\section{Feshbach and Grushin reduction to an effective nuclear operator}

\subsection{Premises and block decomposition}

We use atomic units, $\hbar=m_e=1$, with energies in hartree and lengths in bohr. One nuclear coordinate $x$, with reduced mass $M$, ranges over a bounded interval $I=[x_a,x_b]$. The electronic space is $\mathbb{C}^N$, $N\ge2$, with an orthonormal basis independent of $x$. The Hamiltonian is
\begin{equation}
H=T+h(x),\qquad T=-\frac{\varepsilon^4}{2}\frac{d^2}{dx^2},\qquad \varepsilon^4=\frac{m_e}{M}.
\end{equation}
A dot denotes the electronic scalar product and $|\cdot|$ its norm; $\langle\cdot,\cdot\rangle$ and $\|\cdot\|$ include the integration over $x$. We make two assumptions.

(i) The matrix $h(x)$ is real, symmetric, smooth on $I$ and independent of $\varepsilon$, and wave functions vanish at both ends of $I$. Then $H$ is self-adjoint on the domain $\mathcal D$ of functions that obey this boundary condition and have two square-integrable derivatives. Its spectrum is discrete, $E_0\le E_1\le\dots$, counted with multiplicity.

(ii) The two lowest eigenvalues of $h(x)$ satisfy $U_0(x)<U_1(x)$ throughout $I$. Then $U_0$ has a smooth real unit eigenvector $\phi(x)$, and the numbers $U_{\min}=\min_I U_0$ and $U_*=\min_I U_1$ satisfy $U_{\min}<U_*$.

A scalar nuclear function $\chi$ is embedded in the full space by $J\chi=\chi\phi$, with adjoint $J^\dagger\psi=\phi\cdot\psi$. Since $J^\dagger J=1$, the operators
\begin{equation}
P=JJ^\dagger,\qquad Q=1-P
\end{equation}
are orthogonal projections, and $J$ identifies the nuclear space with $\operatorname{Ran}P$. Both projections map $\mathcal D$ into itself because $\phi$ is smooth.

The product rule gives
\begin{equation}
HJ\chi=-\frac{\varepsilon^4}{2}\left(\chi''\phi+2\chi'\phi'+\chi\phi''\right)+U_0\chi\phi .
\end{equation}
Differentiating $\phi\cdot\phi=1$ twice yields $\phi\cdot\phi'=0$ and $\phi\cdot\phi''=-|\phi'|^2$. Applying $J^\dagger$ and $Q$ in turn, we obtain
\begin{align}
A&=J^\dagger HJ=T+U_0+\frac{\varepsilon^4}{2}|\phi'|^2, \label{eq:A}\\
B&=QHJ=-\varepsilon^4\left(\phi'\frac{d}{dx}+\frac12\,Q\phi''\right). \label{eq:B}
\end{align}
Thus $A$ is the adiabatic nuclear Hamiltonian with its diagonal correction, and $B$ is the non-adiabatic coupling. The other two blocks are $B^\dagger=J^\dagger HQ$ and $D=QHQ$. We regard $D$ as an operator in $\operatorname{Ran}Q$ with domain $Q\mathcal D$, and its spectrum is meant in this sense.

Since $h$ commutes with $P$, the off-diagonal part of $H$ is $PHQ+QHP=[P,[P,T]]$. This is a first-order differential operator with bounded coefficients, so it has relative bound zero with respect to $H$. By the Kato--Rellich theorem $PHP+QHQ$ is self-adjoint on $\mathcal D$. It commutes with $P$, and therefore $D$ is self-adjoint. For real $z$ below the spectrum of $D$, the resolvent
\begin{equation}
G(z)=(D-z)^{-1}
\end{equation}
is then bounded and positive and maps $\operatorname{Ran}Q$ onto $Q\mathcal D$.

A function $\eta\in Q\mathcal D$ is orthogonal to $\phi$ at each $x$, so $\langle\eta,h\eta\rangle\ge U_*\|\eta\|^2$. Together with $T\ge0$ this gives $D\ge U_*$ for every $\varepsilon$, and hence
\begin{equation}
0\le G(z)\le\frac1\delta\qquad\text{for } z\le U_*-\delta,\quad \delta>0. \label{eq:G}
\end{equation}

\subsection{The Feshbach operator}

Let $z$ lie below the spectrum of $D$. Each $\psi\in\mathcal D$ has a unique decomposition $\psi=J\chi+\eta$, with $\chi=J^\dagger\psi$ and $\eta=Q\psi$. The equation $(H-z)\psi=0$ is equivalent to the pair
\begin{equation}
(A-z)\chi+B^\dagger\eta=0,\qquad B\chi+(D-z)\eta=0 .
\end{equation}
The second equation has the unique solution $\eta=-G(z)B\chi$. Inserting it in the first gives $F(z)\chi=0$, where
\begin{equation}
F(z)=A-z-\Sigma(z),\qquad \Sigma(z)=B^\dagger G(z)B . \label{eq:F}
\end{equation}
This operator is defined on the domain of $A$, since $G(z)B\chi$ lies in $Q\mathcal D$, where $B^\dagger$ is defined. Carried to $\operatorname{Ran}P$ by $J$, it reads
\begin{equation}
JF(z)J^\dagger=PHP-zP-PHQ\,(QHQ-z)^{-1}QHP .
\end{equation}

To compare multiplicities, define $W(z)=J-G(z)B$. The $Q$ component of $(H-z)W\chi$ is $B\chi-(D-z)GB\chi=0$, and its nuclear component is $F\chi$. Therefore
\begin{equation}
(H-z)W(z)=JF(z),\qquad J^\dagger W(z)=1 .
\end{equation}
The first identity shows that $W$ maps $\ker F(z)$ into $\ker(H-z)$, and the second shows that this map is injective. It is surjective because the elimination above writes each solution of $(H-z)\psi=0$ as $W\chi$ with $F\chi=0$. Consequently
\begin{equation}
\dim\ker(H-z)=\dim\ker F(z). \label{eq:iso}
\end{equation}
Below the spectrum of $QHQ$, a number $z$ is an eigenvalue of $H$ if and only if $0$ is an eigenvalue of $F(z)$, and the multiplicities are equal.

\subsection{The Grushin problem}

For the same $z$, we border $H-z$ with $J$ and $J^\dagger$, using the sign convention
\begin{equation}
\begin{pmatrix}H-z&J\\ J^\dagger&0\end{pmatrix}
\begin{pmatrix}\psi\\ v_-\end{pmatrix}
=\begin{pmatrix}f\\ v_+\end{pmatrix}. \label{eq:grushin}
\end{equation}
The data are a square-integrable $f$ and a nuclear function $v_+$ in the domain of $A$. The lower row requires $\psi=Jv_++\eta$ with $\eta\in Q\mathcal D$. The $Q$ component of the upper row, $Bv_++(D-z)\eta=Qf$, gives $\eta=G(Qf-Bv_+)$. Its nuclear component then determines
\begin{equation}
v_-=J^\dagger f-(A-z)v_+-B^\dagger\eta=(J^\dagger-B^\dagger GQ)f-Fv_+ .
\end{equation}
Problem \eqref{eq:grushin} thus has a unique solution, whether or not $z$ is an eigenvalue of $H$. The inverse of the bordered operator is
\begin{equation}
\begin{pmatrix}\mathcal E&\mathcal E_+\\ \mathcal E_-&\mathcal E_{-+}\end{pmatrix}
=\begin{pmatrix}GQ&W\\ J^\dagger-B^\dagger GQ&-F\end{pmatrix},
\end{equation}
so the Grushin effective operator is $\mathcal E_{-+}(z)=-F(z)$.

If $F(z)$ is invertible, the choice $v_+=F^{-1}\mathcal E_-f$ makes $v_-$ vanish, and the upper row becomes $(H-z)\psi=f$. This gives the full resolvent in terms of the nuclear one:
\begin{equation}
(H-z)^{-1}=GQ+WF^{-1}\mathcal E_-=\mathcal E-\mathcal E_+\mathcal E_{-+}^{-1}\mathcal E_- .
\end{equation}

\subsection{Sign and size of the last term}

Because $G$ is positive,
\begin{equation}
\langle\chi,\Sigma(z)\chi\rangle=\langle B\chi,G(z)B\chi\rangle\ge0 .
\end{equation}
The term $-\Sigma$ in \eqref{eq:F} is therefore negative semidefinite, and its expectation value is strictly negative unless $B\chi=0$.

Let $\chi$ be normalized, with kinetic energy $K=\langle\chi,T\chi\rangle=\varepsilon^4\|\chi'\|^2/2$. Introduce the constants $a=\max_I|\phi'|$ and $b=\max_I|Q\phi''|$, which do not depend on $\varepsilon$. The triangle inequality applied to \eqref{eq:B} gives
\begin{equation}
\|B\chi\|\le\varepsilon^4\left(a\|\chi'\|+\frac b2\right)=a\varepsilon^2\sqrt{2K}+\frac b2\varepsilon^4 . \label{eq:Bnorm}
\end{equation}
Using \eqref{eq:G} and $(s+t)^2\le2s^2+2t^2$, we find
\begin{equation}
0\le\langle\chi,\Sigma(z)\chi\rangle\le\frac{4a^2\varepsilon^4K+\frac12b^2\varepsilon^8}{\delta},\qquad z\le U_*-\delta . \label{eq:size}
\end{equation}
With $\delta$ held fixed as $\varepsilon\to0$, the last term is $O(\varepsilon^4)$ at fixed kinetic energy and $O(\varepsilon^6)$ when $K=O(\varepsilon^2)$.

These estimates carry over to eigenvalues. Let $\lambda_0<\lambda_1<\dots$ be the eigenvalues of $A$, with normalized real eigenfunctions $\chi_n$, and suppose that
\begin{equation}
\delta_n=U_*-\lambda_n>4a^2\varepsilon^4 . \label{eq:cond}
\end{equation}
The min--max principle with the trial functions $J\chi_0,\dots,J\chi_n$ gives $E_n\le\lambda_n$. Hence \eqref{eq:size} applies at $z=E_n$ with $\delta=\delta_n$.

For a lower bound on $E_n$, write $\psi=J\chi+\eta$ and complete the square with $\xi=\eta+GB\chi$:
\begin{equation}
\langle\psi,(H-z)\psi\rangle=\langle\chi,F(z)\chi\rangle+\langle\xi,(D-z)\xi\rangle .
\end{equation}
Take $z=E_n$ and let $\psi$ range over the span of the first $n+1$ eigenvectors of $H$, where the left side is nonpositive. Since $D-z$ is strictly positive, $\langle\chi,F\chi\rangle\le0$, and $\chi=0$ forces $\psi=0$. The functions $\chi$ therefore fill a space of dimension $n+1$. By the min--max principle this space contains a normalized $\chi$ with $\langle\chi,A\chi\rangle\ge\lambda_n$.

Equation \eqref{eq:A} implies $K\le\langle\chi,A\chi\rangle-U_{\min}$. Inserting this in \eqref{eq:size} and using \eqref{eq:cond}, we have for that $\chi$
\begin{equation}
0\ge\langle\chi,F(E_n)\chi\rangle\ge\left(1-\frac{4a^2\varepsilon^4}{\delta_n}\right)(\lambda_n-U_{\min})+U_{\min}-E_n-\frac{b^2\varepsilon^8}{2\delta_n}.
\end{equation}
Rearrangement gives
\begin{equation}
0\le\lambda_n-E_n\le\beta_n=\frac{4a^2\varepsilon^4(\lambda_n-U_{\min})+\frac12b^2\varepsilon^8}{\delta_n}. \label{eq:bound}
\end{equation}
The shift is thus $O(\varepsilon^4)$ uniformly for all levels that stay a fixed distance below $U_*$, even if $n$ grows as $\varepsilon\to0$.

\subsection{Low vibrational states}

We now fix $n$ and add a third assumption.

(iii) The value $U_{\min}$ is attained at a single point $x_0$, interior to $I$, and $k=U_0''(x_0)>0$.

In the variable $y=(x-x_0)/\varepsilon$, the operator $\tilde A=(A-U_{\min})/\varepsilon^2$ equals $-\frac12\partial_y^2+\frac12ky^2+O(\varepsilon)$ at fixed $y$. Under (iii), the harmonic approximation theorem for Schr\"odinger operators gives
\begin{equation}
\lambda_n=U_{\min}+\varepsilon^2\sqrt k\left(n+\tfrac12\right)+o(\varepsilon^2). \label{eq:harm}
\end{equation}
With suitable signs, the functions $\varepsilon^{1/2}\chi_n(x_0+\varepsilon y)$ and their first $y$ derivatives converge in $L^2$ to the normalized oscillator eigenfunction $u_n(y)$ and its derivative. The kinetic energy of $\chi_n$ is at most $\lambda_n-U_{\min}=O(\varepsilon^2)$, and $\delta_n$ tends to $U_*-U_{\min}>0$. By \eqref{eq:size} and \eqref{eq:bound}, both $\langle\chi_n,\Sigma\chi_n\rangle$ and $\lambda_n-E_n$ are $O(\varepsilon^6)$.

To find the coefficient, note that the low eigenvalues of $\tilde A$ have spacings tending to $\sqrt k$. By \eqref{eq:size}, the quadratic form of $\Sigma(z)/\varepsilon^2$ is bounded by $O(\varepsilon^4)$ times that of $\tilde A+1$. Perturbation theory for an isolated simple eigenvalue under a form-bounded perturbation then shows that $A-\Sigma(z)$ has a single eigenvalue near $\lambda_n$, namely
\begin{equation}
\lambda_n-\langle\chi_n,\Sigma(z)\chi_n\rangle+\varepsilon^2\,O(\varepsilon^8).
\end{equation}
At $z=E_n$ this eigenvalue is $E_n$, by \eqref{eq:iso} and \eqref{eq:bound}. The resolvent identity gives $G(E_n)-G(\lambda_n)=(E_n-\lambda_n)G(E_n)G(\lambda_n)=O(\varepsilon^6)$, and \eqref{eq:Bnorm} gives $\|B\chi_n\|^2=O(\varepsilon^6)$. Replacing the argument $E_n$ by $\lambda_n$ therefore changes the expectation value by $O(\varepsilon^{12})$, and
\begin{equation}
E_n=\lambda_n-\sigma_n+O(\varepsilon^{10}),\qquad \sigma_n=\langle B\chi_n,G(\lambda_n)B\chi_n\rangle . \label{eq:sigma}
\end{equation}

Put $w(x)=\varepsilon^{-1/2}u_n'(y)$, cut off smoothly near the ends of $I$. From \eqref{eq:B} and the convergence of the derivatives, $B\chi_n=-\varepsilon^3w\phi'+o(\varepsilon^3)$ in norm. Let $r(x)$ be the inverse of $h(x)-U_0(x)$ on the orthogonal complement of $\phi(x)$, and apply $D-\lambda_n$ to $w\,r\phi'$. The part $h-U_0$ returns $w\phi'$. The parts $QT$ and $U_0-\lambda_n$ each contribute $O(\varepsilon^2)$ in norm, because $w$ is concentrated within a distance of order $\varepsilon$ from $x_0$. Since $G(\lambda_n)$ is uniformly bounded,
\begin{equation}
G(\lambda_n)\,w\phi'=w\,r\phi'+O(\varepsilon^2).
\end{equation}
It follows that $\sigma_n=\varepsilon^6\int w^2\,\phi'\cdot r\phi'\,dx+o(\varepsilon^6)$. The weight $w^2$ concentrates at $x_0$, and the virial theorem for the oscillator gives $\int(u_n')^2dy=\sqrt k\,(n+\frac12)$. Under (i)--(iii) we conclude that
\begin{equation}
E_n=\lambda_n-\varepsilon^6\gamma\sqrt k\left(n+\tfrac12\right)+o(\varepsilon^6),\qquad
\gamma=\left.\phi'\cdot r\phi'\right|_{x_0}. \label{eq:lead}
\end{equation}
As $r$ is positive, $\gamma>0$ whenever $\phi'(x_0)\ne0$, and the order $\varepsilon^6$ is then attained. Moreover, $(M+2\gamma)^{-1/2}=\varepsilon^2-\gamma\varepsilon^6+O(\varepsilon^{10})$ in atomic units. The leading shift is thus the one produced by replacing $M$ with $M+2\gamma$ in the harmonic term of \eqref{eq:harm}.

\subsection{Illustration: an ionic--covalent model of LiH}

Let $x$ be the internuclear distance of a nonrotating LiH molecule. We keep one covalent state and one ionic state Li$^+$H$^-$, taken as orthonormal and independent of $x$, and in this order of the basis we set
\begin{equation}
h(x)=Ce^{-x/\rho}\begin{pmatrix}1&0\\0&1\end{pmatrix}+\begin{pmatrix}0&-\kappa\\-\kappa&d(x)\end{pmatrix},\qquad d(x)=\Delta-\frac1x .
\end{equation}
The assumed parameters are $C=4$, $\Delta=0.17$ and $\kappa=0.04$ hartree, $\rho=0.75$ bohr, and the interval from $x_a=1$ to $x_b=7$ bohr. The results below are those of this model. Masses of 7.016 amu and 1.008 amu give $M=1607\,m_e$ and $\varepsilon=0.158$.

With $g=\sqrt{d^2+4\kappa^2}$, diagonalization of $h$ yields
\begin{equation}
U_{0,1}=Ce^{-x/\rho}+\frac{d\mp g}{2},\qquad
\phi=\begin{pmatrix}\cos\theta\\ \sin\theta\end{pmatrix},\qquad
\theta=\frac\pi4-\frac12\arctan\frac{d}{2\kappa}.
\end{equation}
Assumption (ii) holds because $g\ge2\kappa$. In terms of $\phi_\perp=(-\sin\theta,\cos\theta)^{\mathsf T}$ we have $\phi'=\theta'\phi_\perp$ and $Q\phi''=\theta''\phi_\perp$. Representing $\operatorname{Ran}Q$ by the coefficient of $\phi_\perp$, the blocks become
\begin{equation}
A=T+U_0+\frac{\varepsilon^4}{2}\theta'^2,\qquad D=A+g,\qquad
B=-\varepsilon^4\left(\theta'\frac{d}{dx}+\frac{\theta''}{2}\right)=[T,\theta].
\end{equation}
The derivative
\begin{equation}
\theta'=-\frac{\kappa}{(\Delta x-1)^2+4\kappa^2x^2}
\end{equation}
is a Lorentzian in $x$ whose extremum and inflection points lie in $I$. Its greatest magnitude is $a=(\Delta^2+4\kappa^2)/(4\kappa)=0.221$ bohr$^{-1}$, and its steepest slope is $b=3\sqrt3\,a^2/4=0.0632$ bohr$^{-2}$.

The lower curve has a single minimum, at $x_0=2.87$ bohr, with $U_{\min}=-0.0999$ hartree and $k=0.0675$ hartree/bohr$^2$. There $\gamma=\theta'^2/g=0.0826$ in atomic units. The upper curve has the minimum $U_*=0.0315$ hartree. The distance $\delta_2=0.116$ hartree exceeds $4a^2\varepsilon^4$, so \eqref{eq:cond} holds for $n=0,1,2$.

We represent the operators on 40 equally spaced interior points of $I$. Functions of $x$ are diagonal on this grid, and $T$ is diagonal in the same number of sine functions vanishing at the ends. The $E_n$ are obtained by diagonalizing $H$ in the covalent--ionic basis, and $\lambda_n$ and $\sigma_n$ from the blocks $A$, $B$ and $D$. All entries of the table are in cm$^{-1}$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $\lambda_n-U_{\min}$ & $\lambda_n-E_n$ & $\sigma_n$ & $\varepsilon^6\gamma\sqrt k\,(n+\frac12)$ & $\beta_n$\\
\hline
0 & 706.0 & 0.03851 & 0.03851 & 0.0366 & 0.669\\
1 & 2078.3 & 0.1222 & 0.1222 & 0.110 & 2.07\\
2 & 3399.3 & 0.2171 & 0.2171 & 0.183 & 3.56\\
\hline
\end{tabular}
\end{center}

Each of the three levels lies below its adiabatic value by less than $\beta_n$, as \eqref{eq:bound} requires. The expectation value $\sigma_n$ of \eqref{eq:sigma} reproduces each shift to better than one part in a thousand. For the ground state, the leading term in \eqref{eq:lead} is 0.950 times the full shift and corresponds to an increase of the reduced mass by $2\gamma=0.165$ electron masses.

The plot below extends the comparison to the levels $n=0,\dots,5$ of the same model, at $\varepsilon=0.158$, and shows the shift $\lambda_n-E_n$, its leading term and the bound $\beta_n$ against the vibrational energy $\lambda_n-U_{\min}$. The shifts stay about an order of magnitude below the bound \eqref{eq:bound}. The leading term in \eqref{eq:lead}, which uses the coupling at $x_0$ alone, is close for the ground state and falls increasingly short as $n$ grows.

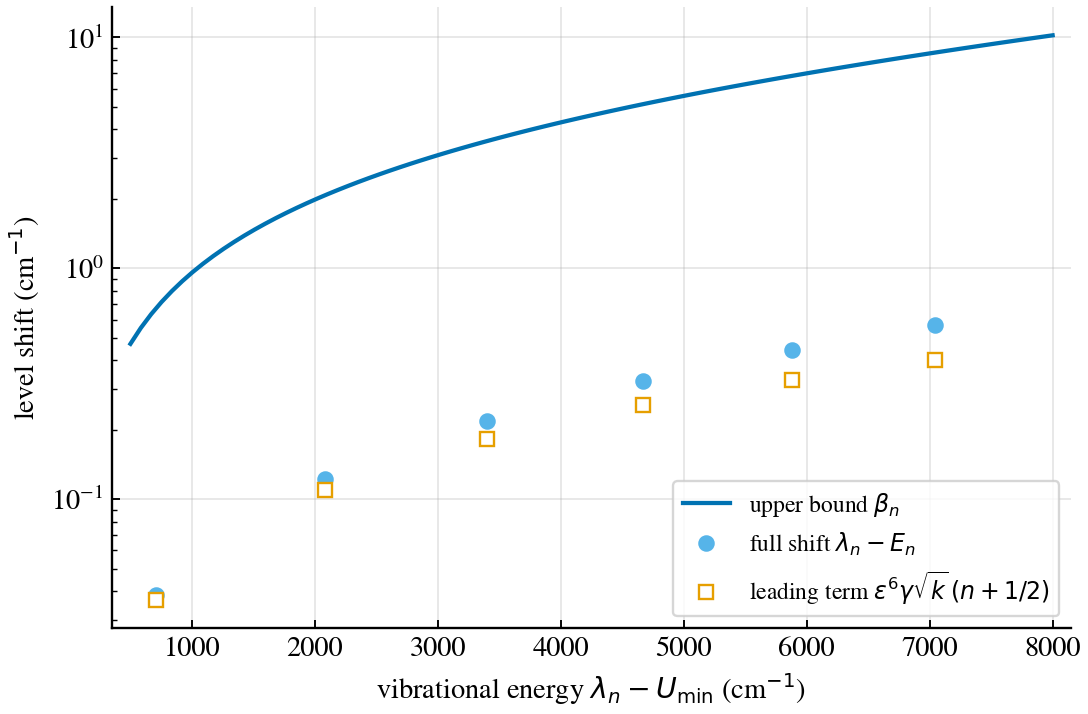

